\section*{Uniform permittivity in the bias law of a crested barrier}

\paragraph{The law and its conventions.}
A tunnel barrier of thickness $d$ lies between a cathode edge at $x=0$ and an anode edge at $x=d$. Energies are measured from the cathode Fermi level, $q>0$ is the elementary charge, and a voltage $V>0$ lowers the anode by $qV$. Without bias the barrier rises linearly from zero at either edge to $\phi$ at the centre. An electron at the Fermi level, with no transverse momentum and a mass $m$ that is the same throughout the barrier, has the WKB transmission $e^{-S}$ with
\begin{equation}
S=\frac{2}{\hbar}\int_{U>0}\sqrt{2mU(x)}\,dx .
\end{equation}
The factor 2 belongs to the definition of $S$ used here: the wave amplitude falls by $e^{-S/2}$ and the transmission by its square. For uniform permittivity and $0\le u<1$ the law reads
\begin{equation}
S_0(u)=S_0(0)\,\frac{\sqrt{1-u}}{1+u},\qquad u=\frac{qV}{2\phi},\qquad S_0(0)=\frac{4d\sqrt{2m\phi}}{3\hbar}.
\end{equation}
The assumption examined below is the uniform permittivity. The shape of the barrier at zero bias, the mass and the WKB form are kept.

\paragraph{On the two factors of the law.}
The square root and the denominator have different origins, and the assumption touches them differently. Let $z=2x/d$ on the rising half and $y=2(1-x/d)$ on the falling half, so that both variables run from 0 at an edge to 1 at the centre. In these variables
\begin{equation}
S=\frac{d\sqrt{2m\phi}}{\hbar}\,J,\qquad
J=\int_0^1\!\sqrt{U/\phi}\;dz+\int_{y_e}^1\!\sqrt{U/\phi}\;dy ,
\end{equation}
where $y_e$ marks the exit point, at which $U=0$ on the falling half. A uniform field takes the energy $qVx/d$ from the barrier. With $qV=2u\phi$ this gives
\begin{equation}
\frac{U}{\phi}=(1-u)z\quad\text{(rising)},\qquad
\frac{U}{\phi}=(1+u)y-2u\quad\text{(falling)} .
\end{equation}
The crest has dropped to $\phi(1-u)$, and the exit lies at $y_0=2u/(1+u)$. The two integrals are
\begin{equation}
J_0=\frac23\sqrt{1-u}+\frac23\,\frac{(1-u)^{3/2}}{1+u}
=\frac43\,\frac{\sqrt{1-u}}{1+u}.
\end{equation}
The square root thus comes from the height of the crest. The denominator comes from the length of the path, which has shrunk from $d$ to $d/(1+u)$. Both halves use the fact that $U$ is a straight line.

\paragraph{On where the permittivity enters.}
It enters in the words ``takes the energy $qVx/d$''. If the barrier holds no charge, the displacement is the same at every $x$, and the field is proportional to $1/\varepsilon(x)$. The share of the voltage dropped between the cathode edge and $x$ is therefore
\begin{equation}
v(x)=\frac{\int_0^x dx'/\varepsilon(x')}{\int_0^d dx'/\varepsilon(x')},\qquad U(x)=U_{V=0}(x)-qV\,v(x).
\end{equation}
For constant $\varepsilon$ the permittivity cancels and $v=x/d$. This cancellation has a consequence for attempts at repair: inserting some average permittivity into the law changes nothing, since the law contains none. What matters is the variation of $\varepsilon$ across the barrier.

\paragraph{On what symmetry saves.}
If $\varepsilon$ is symmetric about the centre, half of the voltage drops on each side, so $v(d/2)=1/2$. The energy at the centre remains $\phi(1-u)$ for every such profile. Dropping uniformity while keeping symmetry leaves the centre where it was and bends the two lines that lead to it.

\paragraph{A profile that follows the composition.}
A graded barrier whose composition sets both the local height and the local permittivity calls for a link between the two. The model used here makes the inverse permittivity linear in the zero-bias height $h$, where $h=z$ on the rising half and $h=y$ on the falling half:
\begin{equation}
\frac1{\varepsilon}=\frac1{\bar\varepsilon}\,\bigl[1+\eta(2h-1)\bigr],\qquad
\eta=\frac{\varepsilon_e-\varepsilon_c}{\varepsilon_e+\varepsilon_c}.
\end{equation}
Here $\varepsilon_e$ and $\varepsilon_c$ are the values at the edges and at the centre, and $1/\bar\varepsilon$ is the mean of $1/\varepsilon$ over the thickness. The expression for $\eta$ follows from $\varepsilon_e=\bar\varepsilon/(1-\eta)$ and $\varepsilon_c=\bar\varepsilon/(1+\eta)$. The range considered is $0\le\eta<1$, with the larger permittivity at the edges; $\eta=0$ restores the law.

On the rising half $dx/d=dz/2$, and the voltage share becomes
\begin{equation}
v=\int_0^z\frac{1+\eta(2s-1)}{2}\,ds=\frac z2-\frac{\eta}{2}\,z(1-z).
\end{equation}
On the falling half the same integral, taken back from the anode edge, gives $v=1-y/2+\tfrac{\eta}{2}y(1-y)$. Hence
\begin{align}
\frac U\phi&=(1-u)z+u\eta\,z(1-z) &&\text{(rising)},\\
\frac U\phi&=(1+u)y-2u-u\eta\,y(1-y) &&\text{(falling)} .
\end{align}
Near the cathode the larger permittivity weakens the field, so the rising half bows upward. The falling half bows downward by the same amount at the mirror point. The correction to $S$ is a contest between these two bows.

\paragraph{On the crest staying at the centre.}
The slope of the rising half at $z=1$ is proportional to $1-u-u\eta$. It is positive for $u<1/(1+\eta)$, and then the slope is positive on the whole rising half, because the bow adds most at small $z$. On the falling half the derivative with respect to $y$ is at least $1+u-u\eta>0$. Under the stated condition the centre is therefore still the highest point.

\paragraph{On the moving exit point.}
The exit shifts at first order in $\eta$, and the derivative of the integrand contains $1/\sqrt U$, which diverges there. Neither spoils the expansion. Solving $U=0$ on the falling half gives
\begin{equation}
y_e=\frac{4u}{1+u-u\eta+R},\qquad R=\sqrt{(1+u-u\eta)^2+8u^2\eta}.
\end{equation}
Measured from the exit by $s=y-y_e$, the energy factors:
\begin{equation}
\frac U\phi=s\,(R+u\eta s),\qquad
J_{\rm fall}=\int_0^{1-y_e}\!\sqrt{s\,(R+u\eta s)}\;ds .
\end{equation}
With $s=(1-y_e)\tau$ the limits become 0 and 1, and the integrand is $\sqrt\tau$ times a smooth function of $\eta$, since $R>0$. So $J$ is differentiable at $\eta=0$. The shift of the limit adds nothing at first order because the original integrand $\sqrt{U/\phi}$ vanishes at the exit, and $1/\sqrt U$ has an integrable singularity. One may therefore hold the limit at $y_0$ and differentiate under the integral.

\paragraph{The first correction, half by half.}
The rising half contributes
\begin{equation}
\Delta J_{\rm rise}=\eta\int_0^1\frac{u\,z(1-z)}{2\sqrt{(1-u)z}}\,dz=\frac{2\eta u}{15\sqrt{1-u}} .
\end{equation}
For the falling half put $w=(1+u)y-2u$, so that $y=(w+2u)/(1+u)$, $1-y=(1-u-w)/(1+u)$ and $dy=dw/(1+u)$:
\begin{equation}
\Delta J_{\rm fall}=-\frac{\eta u}{(1+u)^3}\int_0^{1-u}\frac{(w+2u)(1-u-w)}{2\sqrt w}\,dw
=-\frac{2\eta u}{15}\,\frac{(1-u)^{3/2}(1+9u)}{(1+u)^3}.
\end{equation}
The sum is brought over a common denominator with
$(1+u)^3-(1-u)^2(1+9u)=-4u(1-5u+2u^2)$:
\begin{equation}
\Delta J=-\frac{8\eta u^2}{15}\,\frac{1-5u+2u^2}{\sqrt{1-u}\,(1+u)^3}.
\end{equation}
Division by $J_0$ gives the corrected law to first order in $\eta$,
\begin{equation}
S(u)=S_0(0)\,\frac{\sqrt{1-u}}{1+u}\left[1-\frac{2\eta u^2}{5}\,\frac{1-5u+2u^2}{(1-u)(1+u)^2}\right].
\end{equation}
The bracket contains neither $d$ nor $m$, and it contains $\phi$ through $u$ alone. The change of the exponent itself, $\Delta S=S-S_0$, is proportional to $S_0(0)$ at fixed $u$ and hence to $d\sqrt{m\phi}$.

\paragraph{On the missing linear term.}
The relative correction starts at $u^2$. This does not depend on the chosen grading. To first order in $V$, and for any symmetric $\varepsilon(x)$,
\begin{equation}
S(V)-S(0)=-\frac{\sqrt{2m}\,qV}{\hbar}\int_0^d\frac{v(x)}{\sqrt{U_{V=0}(x)}}\,dx
=-\frac{\sqrt{2m}\,qV}{2\hbar}\int_0^d\frac{dx}{\sqrt{U_{V=0}(x)}} .
\end{equation}
The second step holds because $v-1/2$ is odd about the centre and $U_{V=0}$ is even. The last integral equals $2d/\sqrt\phi$, which gives $-\tfrac32u\,S_0(0)$, the initial slope of the uniform law. A measurement of the slope of $S$ at zero bias thus cannot reveal a symmetric variation of permittivity within this model.

\paragraph{On the change of sign.}
The polynomial $1-5u+2u^2$ has one root between 0 and 1,
\begin{equation}
u_*=\frac{5-\sqrt{17}}4 .
\end{equation}
For $0<u<u_*$ the correction lowers $S$, and for $u_*<u<1$ it raises $S$. Both signs can be read from the two halves. At small $u$ their magnitudes are $\tfrac{2}{15}\eta u\,(1+\tfrac12u)$ and $\tfrac{2}{15}\eta u\,(1+\tfrac92u)$, so the falling half wins: its exit has moved inward from the edge, to a place where the downward bow is not zero and $1/\sqrt U$ is large. As $u\to1$ the falling term vanishes as $(1-u)^{3/2}$, while the rising term grows as $(1-u)^{-1/2}$, so the rising half wins. At first order the crossing point does not depend on $\eta$.

\paragraph{On the range of the expansion.}
On the rising half the ratio of the bow to the unperturbed energy is $u\eta(1-z)/(1-u)$, with the largest value $u\eta/(1-u)$ at the cathode edge. The expansion of the square root there needs this ratio to be small. A small $\eta$ alone does not suffice as $u$ approaches 1.

\paragraph{The model barrier.}
Take $d=$ 8 nm and $\phi=$ 3 eV. The mass is assumed to be 0.5 free-electron masses, and the relative permittivities are assumed to be 9 at the edges and 6 at the centre. These assumed values give $\eta=$ 0.200 and $S_0(0)=$ 66.9. The sign change falls at $V=2\phi u_*/q$, which is 1.32 V. The centre remains the crest up to 5 V, above all voltages of the table.

The first-order column below is $\Delta S$ from the bracket of the corrected law. The full column is the difference $S-S_0$ with $J$ integrated numerically at the stated $\eta$, without expansion. The last column is the factor $e^{-(S-S_0)}$, taken from the full difference, by which the transmission changes.

\begin{center}
\begin{tabular}{cccccc}
$V$ (V) & $u$ & $S_0$ & $\Delta S$, first order & $S-S_0$, full & factor\\ \hline
1 & 0.167 & 52.4 & −0.0228 & −0.0244 & 1.02\\
2 & 0.333 & 41.0 & 0.137 & 0.134 & 0.875\\
3 & 0.500 & 31.6 & 0.561 & 0.548 & 0.578\\
4 & 0.667 & 23.2 & 1.29 & 1.22 & 0.295
\end{tabular}
\end{center}

In each row the first-order value differs from the full one by less than a tenth of the first-order value. The first row has the opposite sign to the other three, as the crossing voltage requires. In the last row the expansion ratio $u\eta/(1-u)$ is 0.400.

The third row can be checked by hand. There $u=1/2$, the polynomial equals $-1$, and the relative correction is $4\eta/45$, or 1.78 percent. Because the exponent itself is 31.6, this small relative change multiplies the transmission by 0.571; the full difference gives the factor 0.578 of the table.

The plot below shows the full difference $S-S_0$ and its first-order form against $u$, with $d=$ 8 nm, $\phi=$ 3 eV, a mass of 0.5 free-electron masses and $\eta=$ 0.200 held fixed. Both curves dip only slightly below zero at small $u$, change sign near $u_*=$ 0.219 and then rise much further above zero. Towards large $u$ the first-order curve runs increasingly above the full one.

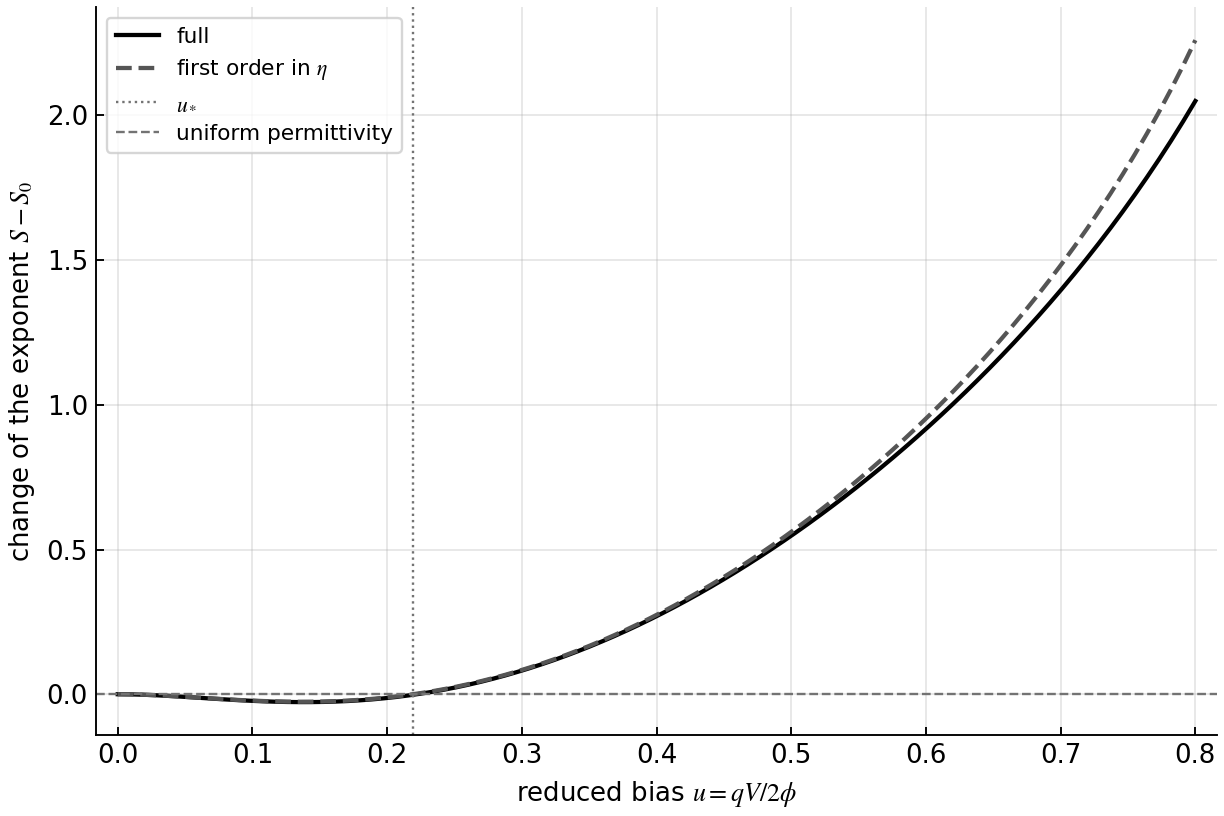

\paragraph{On reading the correction as a voltage.}
A change of $S$ can be undone by a change $\delta V$ of the bias. From the uniform law,
\begin{equation}
\frac{d\ln S_0}{du}=-\frac{3-u}{2(1-u^2)} ,
\end{equation}
and to first order in $\eta$ the bias that restores the uniform value of $S$ is shifted by
\begin{equation}
\delta V=\frac{2\phi}{q}\,\frac{\Delta S}{S_0}\,\frac{2(1-u^2)}{3-u}
=-\frac{2\phi}{q}\,\frac{4\eta u^2}{5}\,\frac{1-5u+2u^2}{(1+u)(3-u)} .
\end{equation}
At 3 V the shift is 64 mV, and at 4 V it is 158 mV. Neither $d$ nor the assumed mass enters $\delta V$: both scale $S_0$ and $\Delta S$ alike. In this model the first-order voltage shift thus depends on the peak height, the bias and the permittivity contrast, whereas the factor in the transmission also depends on thickness and mass.